# Appendix. Polarisation at zero displacement field: the hyperferroelectric criterion

**Premises and conventions.** SI units are used, and $e>0$ is the elementary charge. The crystal is an insulator without free carriers, and its unit cell is clamped. Displacements, polarisations and the macroscopic fields that act on them lie along one axis, $c$. The parent phase has a mirror plane normal to $c$, so that its energy at zero field is even in the polar displacement.

Problems 1 to 5 treat two rigid sublattices with masses $m_+$ and $m_-$ per formula unit. Their relative displacement is $u$, their reduced mass is $\mu=m_+m_-/(m_++m_-)$, and they carry the effective charges $\pm Ze$. The volume per formula unit is $\Omega$. The relative permittivity along $c$ with the ions held fixed is $\varepsilon_\infty>0$. At a fixed electric field $E$ the enthalpy per formula unit is taken as

$$H(u,E)=\tfrac12\mu\omega_{TO}^2u^2+\tfrac14 g u^4-ZeuE-\tfrac12\Omega\varepsilon_0\varepsilon_\infty E^2,\qquad g>0. \tag{1}$$

The displacement field is $D=-\Omega^{-1}\partial H/\partial E$, hence

$$D=\varepsilon_0\varepsilon_\infty E+\frac{Zeu}{\Omega}. \tag{2}$$

A mode with $\omega^2<0$ is unstable: its equation of motion $\ddot u=-\omega^2u$ has a solution that grows as $\exp(|\omega|t)$. Long-wavelength modes are treated in the electrostatic limit, $\nabla\times\mathbf E=0$.

---

## Problem 1. Two boundary conditions, two frequencies

Find the frequency of small oscillations of $u$ for a wavevector $\mathbf q$ normal to $c$ (transverse, TO) and for $\mathbf q$ along $c$ (longitudinal, LO).

**Solution.** The sublattices feel opposite forces, so the relative coordinate obeys $\mu\ddot u=-\partial H/\partial u$. To first order in $u$ and $E$,

$$\mu\ddot u=-\mu\omega_{TO}^2u+ZeE. \tag{3}$$

The condition $\nabla\times\mathbf E=0$ makes $\mathbf E$ parallel to $\mathbf q$. For $\mathbf q\perp c$ the field therefore has no component along $c$. Equation (3) with $E=0$ gives the frequency $\omega_{TO}$, which justifies the symbol in (1).

For $\mathbf q\parallel c$ the absence of free charge, $\nabla\cdot\mathbf D=0$, requires $D=0$ along $c$. Equation (2) then fixes the field,

$$E=-\frac{Zeu}{\varepsilon_0\varepsilon_\infty\Omega},$$

which opposes the displacement when $Z>0$. For either sign of $Z$ the force $ZeE$ is restoring. Inserting it in (3) gives

$$\omega_{LO}^2=\omega_{TO}^2+\frac{(Ze)^2}{\varepsilon_0\varepsilon_\infty\mu\Omega}. \tag{4}$$

The added term is positive for $Z\neq0$. An unstable LO mode therefore implies an unstable TO mode, while the converse does not follow.

---

## Problem 2. The Lyddane–Sachs–Teller ratio of an unstable phase

Let $Z\neq0$. Derive the permittivity of the parent phase and classify the sign of its static value $\varepsilon_s$ by the signs of $\omega_{TO}^2$ and $\omega_{LO}^2$.

**Solution.** For a field varying as $\exp(-i\omega t)$, equation (3) has the driven solution

$$u=\frac{ZeE}{\mu(\omega_{TO}^2-\omega^2)}.$$

Equation (2) gives $\varepsilon(\omega)=D/(\varepsilon_0E)$, and (4) combines the two terms:

$$\varepsilon(\omega)=\varepsilon_\infty+\frac{(Ze)^2}{\varepsilon_0\mu\Omega(\omega_{TO}^2-\omega^2)}=\varepsilon_\infty\frac{\omega_{LO}^2-\omega^2}{\omega_{TO}^2-\omega^2}.$$

At $\omega=0$ this is the Lyddane–Sachs–Teller relation,

$$\frac{\varepsilon_s}{\varepsilon_\infty}=\frac{\omega_{LO}^2}{\omega_{TO}^2}=1+\frac{(Ze)^2}{\varepsilon_0\varepsilon_\infty\mu\Omega\,\omega_{TO}^2}. \tag{5}$$

If $\omega_{TO}^2<0$, the parent phase is not a stable state at fixed $E$. The quantity $\varepsilon_s$ is then the slope $\varepsilon_0^{-1}dD/dE$ of the branch of stationary points that passes through $u=0$, $E=0$.

| $\omega_{TO}^2$ | $\omega_{LO}^2$ | $\varepsilon_s$ | Parent phase at $E=0$ | Parent phase at $D=0$ |
|---|---|---|---|---|
| positive | positive | $\varepsilon_s>\varepsilon_\infty$ | stable | stable |
| negative | positive | $\varepsilon_s<0$ | unstable | stable |
| negative | negative | $0<\varepsilon_s<\varepsilon_\infty$ | unstable | unstable |

In the last row both squares are negative, so their ratio is positive. The second term of (5) is negative there, so the ratio is below 1. The three ranges of $\varepsilon_s$ do not overlap. For one polar coordinate, $0<\varepsilon_s<\varepsilon_\infty$ is therefore equivalent to an unstable LO mode.

---

## Problem 3. The criterion in Landau form

Introduce the lattice polarisation $p=Zeu/\Omega$. Write the energy density at fixed $D$, and find when its minimum at $D=0$ is polar.

**Solution.** Substituting $u=\Omega p/(Ze)$ in (1) and dividing by $\Omega$ gives

$$h(p,E)=\tfrac12ap^2+\tfrac14bp^4-pE-\tfrac12\varepsilon_0\varepsilon_\infty E^2,$$

$$a=\frac{\mu\Omega\,\omega_{TO}^2}{(Ze)^2},\qquad b=\frac{g\Omega^3}{(Ze)^4}>0. \tag{6}$$

The energy density whose natural variable is $D$ follows from the Legendre transformation $f=h+ED$. Equation (2) reads $E=(D-p)/(\varepsilon_0\varepsilon_\infty)$, so the field-dependent terms become

$$(D-p)E-\tfrac12\varepsilon_0\varepsilon_\infty E^2=\frac{(D-p)^2}{2\varepsilon_0\varepsilon_\infty},$$

and therefore

$$f(p,D)=\tfrac12ap^2+\tfrac14bp^4+\frac{(D-p)^2}{2\varepsilon_0\varepsilon_\infty}. \tag{7}$$

At $D=0$,

$$f(p,0)=\tfrac12\left(a+\frac{1}{\varepsilon_0\varepsilon_\infty}\right)p^2+\tfrac14bp^4.$$

Since $b>0$, the minimum lies at $p\neq0$ if and only if the quadratic coefficient is negative:

$$\boxed{\,a<0\quad\text{and}\quad|a|>\frac{1}{\varepsilon_0\varepsilon_\infty}\,} \tag{8}$$

Equations (4) and (6) turn the same coefficient into a frequency,

$$a+\frac1{\varepsilon_0\varepsilon_\infty}=\frac{\mu\Omega\,\omega_{LO}^2}{(Ze)^2},$$

so (8) is the statement $\omega_{LO}^2<0$. A crystal that satisfies it is called hyperferroelectric. In the same notation (5) becomes

$$\varepsilon_s=\varepsilon_\infty+\frac{1}{\varepsilon_0a}. \tag{9}$$

---

## Problem 4. How much polarisation survives

A slab with faces normal to $c$ carries no free charge on its faces, and the field outside is zero. It is uniformly polarised and satisfies (8). Compare its state with that of the same crystal at $E=0$.

**Solution.** The normal component of $\mathbf D$ is continuous at a face without free charge. It vanishes outside, so $D=0$ inside.

At $E=0$ the minimum of $h$ lies at $p_0^2=|a|/b$, with depth $a^2/(4b)$ below the parent phase. At $D=0$ the coefficient $|a|$ is replaced by $|a|-1/(\varepsilon_0\varepsilon_\infty)$. By (9) this equals $r|a|$ with

$$r=1-\frac{1}{\varepsilon_0\varepsilon_\infty|a|}=\frac{\varepsilon_s}{\varepsilon_\infty}.$$

The lattice polarisation $p_D$ and the depth $w_D$ at $D=0$ are thus

$$p_D=\sqrt r\,p_0,\qquad w_D=r^2\,\frac{a^2}{4b}. \tag{10}$$

The total polarisation is $P=D-\varepsilon_0E$ and includes the electronic response to the internal field. With $D=0$ and $E=-p_D/(\varepsilon_0\varepsilon_\infty)$,

$$P_D=\frac{p_D}{\varepsilon_\infty}=\frac{\sqrt r\,p_0}{\varepsilon_\infty}. \tag{11}$$

The surviving polarisation is therefore reduced twice: by $\sqrt r$ because the ions move less, and by $1/\varepsilon_\infty$ because the electrons screen them.

---

## Problem 5. Critical thickness of a film in a capacitor

A uniformly polarised film of thickness $d$ with $a<0$ lies between ideal electrodes held at equal potential. Linear dielectric layers of total thickness $t$ and relative permittivity $\varepsilon_d$ separate it from the electrodes. No free charge sits at the interfaces between film and layers. For which $d$ is the unpolarised film unstable?

**Solution.** The field in the layers is $D/(\varepsilon_0\varepsilon_d)$, because $D$ is continuous. Zero total voltage requires

$$Ed+\frac{Dt}{\varepsilon_0\varepsilon_d}=0.$$

Inserting $D=\varepsilon_0\varepsilon_\infty E+p$ and solving for $E$ gives

$$E=-\kappa p,\qquad \kappa=\frac{1}{\varepsilon_0(\varepsilon_\infty+\varepsilon_dd/t)}. \tag{12}$$

The limit $d/t\to\infty$ gives $\kappa\to0$, the condition $E=0$. The limit $d/t\to0$ gives $\kappa\to1/(\varepsilon_0\varepsilon_\infty)$, the condition $D=0$.

The force conjugate to $p$ is $E-ap-bp^3=-(a+\kappa)p-bp^3$. The unpolarised film is unstable when $a+\kappa<0$, that is, when

$$\varepsilon_\infty+\varepsilon_d\frac dt>\frac1{\varepsilon_0|a|}=\varepsilon_\infty-\varepsilon_s.$$

The last equality is (9). The condition reduces to

$$d>d_c=-\frac{\varepsilon_s}{\varepsilon_d}\,t. \tag{13}$$

For $\varepsilon_s<0$ this is a positive critical thickness. For a hyperferroelectric $\varepsilon_s>0$, and every $d>0$ satisfies (13). The film then has no critical thickness within this model.

---

## Problem 6. Two polar coordinates

A crystal with three sublattices has two relative displacements along $c$, collected in the column $x=(x_1,x_2)^T$. The quadratic energy per formula unit at $E=0$ is $\tfrac12x^TKx$, the kinetic energy is $\tfrac12\dot x^TM\dot x$ with $M$ positive definite, and the lattice polarisation is $e\,z^Tx/\Omega$. The matrix $K$ has one negative and one positive eigenvalue. Which part of the permittivity test of Problem 2 remains valid?

**Solution.** Equation (2) at $D=0$ gives $E=-e\,z^Tx/(\varepsilon_0\varepsilon_\infty\Omega)$. The force on $x$ is $-Kx+ezE=-K_Dx$ with

$$K_D=K+\lambda zz^T,\qquad\lambda=\frac{e^2}{\varepsilon_0\varepsilon_\infty\Omega}. \tag{14}$$

In a static field $x=K^{-1}zeE$, so (2) yields

$$\frac{\varepsilon_s}{\varepsilon_\infty}=1+\lambda z^TK^{-1}z=\frac{\det K_D}{\det K}=\frac{\omega_{LO,1}^2\,\omega_{LO,2}^2}{\omega_{TO,1}^2\,\omega_{TO,2}^2}. \tag{15}$$

The second equality is the matrix determinant lemma. The third holds because the squared frequencies are the eigenvalues of $M^{-1}K_D$ and $M^{-1}K$, and $\det M$ cancels.

The matrix $\lambda zz^T$ has no negative eigenvalue. By the Courant–Fischer theorem the larger eigenvalue of $K_D$ is at least that of $K$, hence positive. The smaller one then has the sign of $\det K_D$. Since $\det K<0$,

$$K_D\text{ has a negative eigenvalue}\iff\frac{\varepsilon_s}{\varepsilon_\infty}>0. \tag{16}$$

By Sylvester's law of inertia a negative eigenvalue of $K_D$ means one unstable LO mode. The sign test survives.

The bound $\varepsilon_s<\varepsilon_\infty$ need not. With TO modes $x_j$ normalised by $x_j^TMx_k=\delta_{jk}$,

$$z^TK^{-1}z=\sum_{j=1}^{2}\frac{(z^Tx_j)^2}{\omega_{TO,j}^2}. \tag{17}$$

The unstable mode contributes a term that is negative or zero, and the stable mode one that is positive or zero. Either may prevail.

---

## Problem 7. Hexagonal LiZnAs with Li and Zn moving together

The model crystal is hexagonal LiZnAs with an assumed parent structure: flat Zn–As honeycomb layers normal to $c$, and Li midway between successive layers. The plane of a layer is then a mirror plane. The displacements of Li and Zn relative to As are $x_1$ and $x_2$, equal in all formula units. The assumed quadratic energy per formula unit is

$$\tfrac12k_1x_1^2+\tfrac12k_2x_2^2+\tfrac12k_3(x_1-x_2)^2. \tag{18}$$

The masses are 6.94 amu for Li, 65.38 amu for Zn and 74.92 amu for As. All parameters in the table are assumed, and the results are those of the model.

| Assumed parameter | Value | Unit |
|---|---|---|
| $\Omega$ | 50 | Å³ |
| $\varepsilon_\infty$ along $c$ | 15 | 1 |
| effective charge number of Li, $z_1$ | 1 | 1 |
| effective charge number of Zn, $z_2$ | 0.5 | 1 |
| $k_1$ | 0.6 | eV/Å² |
| $k_2$ | −1.4 | eV/Å² |
| $k_3$ | 0.4 | eV/Å² |

Constrain Li and Zn to move together, $x_1=x_2=u$, and let the minimum at $E=0$ lie at an assumed $u_0=$ 0.4 Å.

(a) Is the constrained model hyperferroelectric? (b) What survives at $D=0$? (c) How does the answer depend on the effective charge?

**Solution.** (a) The constraint removes $k_3$ and leaves one coordinate with $Z=z_1+z_2=$ 1.50 and force constant $k=\mu\omega_{TO}^2=k_1+k_2=$ −0.800 eV/Å². The reduced mass of Li plus Zn against As is $\mu=$ 36.8 amu.

The depolarising term adds $\lambda Z^2=$ 0.543 eV/Å². The sum, $\mu\omega_{LO}^2=$ −0.257 eV/Å², is still negative. Expressed as wavenumbers $|\omega|/(2\pi c_0)$, where $c_0$ is the speed of light, the two imaginary frequencies have magnitudes of 76.9 cm⁻¹ (TO) and 43.6 cm⁻¹ (LO).

The Landau test (8) gives $\varepsilon_0\varepsilon_\infty|a|=$ 1.47, which exceeds 1. The Lyddane–Sachs–Teller ratio is $r=$ 0.321, so $\varepsilon_s=$ 4.82, positive and below $\varepsilon_\infty$. The three forms of the criterion agree: the constrained model is hyperferroelectric.

(b) Equations (10) and (11) give the following values. The depth is counted per formula unit.

| Quantity | At $E=0$ | At $D=0$ | Unit |
|---|---|---|---|
| displacement $u$ | 0.4 | 0.227 | Å |
| lattice polarisation $p$ | 0.192 | 0.109 | C/m² |
| total polarisation $P$ | 0.192 | 0.00727 | C/m² |
| depth of the minimum | 32.0 | 3.31 | meV |

The internal field at $D=0$ has the magnitude 0.821 V/nm and points against $p$.

The energy per formula unit, measured from the parent phase, is plotted against $u$ for the constrained model at $E=0$ and at $D=0$, with $Z=$ 1.50 and $\varepsilon_\infty=$ 15 held fixed. Both curves have a maximum at $u=0$ between two polar minima. At $D=0$ the minima are much shallower and lie closer to $u=0$, but they do not vanish.

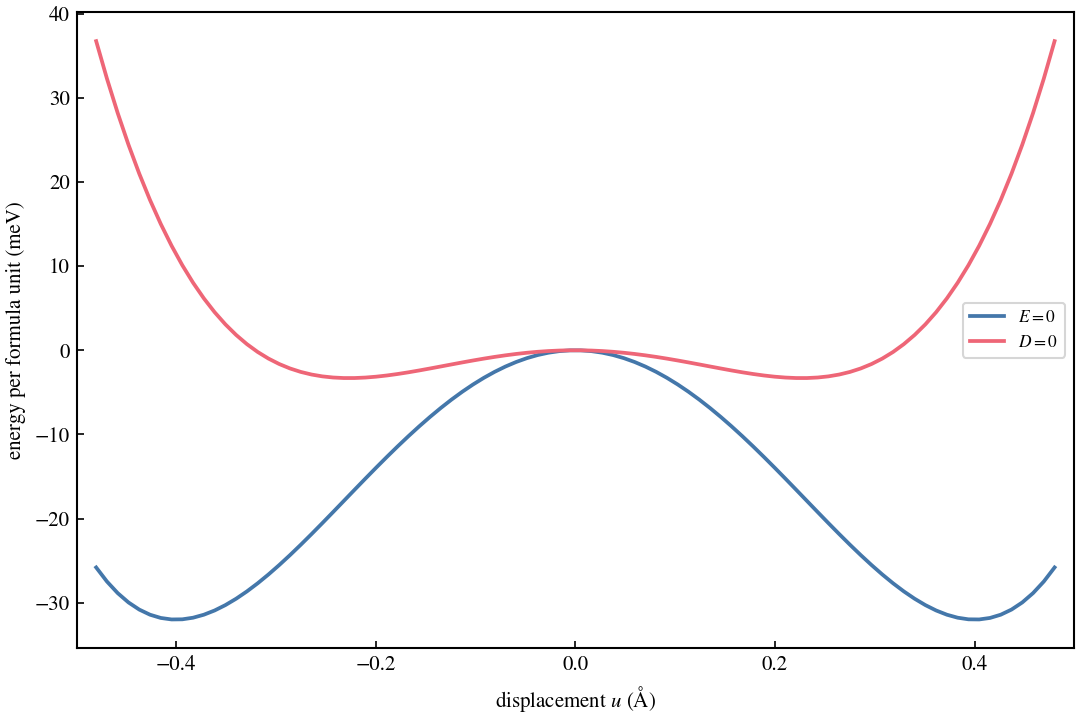

(c) At fixed $k$, $\Omega$ and $\varepsilon_\infty$ the LO mode is unstable for

$$|Z|<Z_c=\sqrt{|k|/\lambda},$$

which is 1.82 here. Consider a comparison model with the same $k$, $\Omega$ and $\varepsilon_\infty$ but an assumed $Z=$ 3. It lies above the threshold, and (5) gives $\varepsilon_s=$ −25.7. In the capacitor of Problem 5, with assumed layers of $t=$ 0.5 nm and $\varepsilon_d=$ 5, it is unstable towards polarisation above $d_c=$ 2.57 nm. The constrained LiZnAs model has no such threshold.

---

## Problem 8. Hexagonal LiZnAs with Li released

Remove the constraint $x_1=x_2$ from the model of Problem 7. Is the parent phase still unstable at $D=0$, and what does the permittivity show?

**Solution.** The energy (18) and the charges correspond to

$$K=\begin{pmatrix}k_1+k_3&-k_3\\-k_3&k_2+k_3\end{pmatrix},\qquad z=\begin{pmatrix}z_1\\z_2\end{pmatrix}.$$

With the centre of mass at rest the kinetic energy has the matrix

$$M_{ij}=m_i\delta_{ij}-\frac{m_im_j}{m_1+m_2+m_{\rm As}},$$

where $m_1$ and $m_2$ are the masses of Li and Zn.

The instability follows before any diagonalisation. Along the direction $(1,1)^T$ the quadratic form of $K_D$ equals the constrained force constant $\mu\omega_{LO}^2$ of Problem 7, which is negative. So $K_D$ has a negative eigenvalue. By the Rayleigh–Ritz principle the lowest $\omega_{LO}^2$ of the released model is no higher than the constrained value.

Diagonalisation gives one unstable and one stable mode under each boundary condition:

| Boundary condition | Unstable mode, magnitude in cm⁻¹ | Stable mode in cm⁻¹ |
|---|---|---|
| $E=0$ (TO) | 95.0 | 203 |
| $D=0$ (LO) | 87.9 | 227 |

Equation (15) gives $\varepsilon_s/\varepsilon_\infty=$ 1.07, hence $\varepsilon_s=$ 16.1. The ratio is positive, as (16) requires for an unstable LO mode. It now exceeds 1, because in (17) the positive term of the stable mode outweighs the negative term of the unstable one.

The two versions of the LiZnAs model thus separate the parts of the criterion. The unstable LO mode and the positive Lyddane–Sachs–Teller ratio appear in both. The inequality $\varepsilon_s<\varepsilon_\infty$ holds in the version with one polar coordinate and is lost when Li moves independently.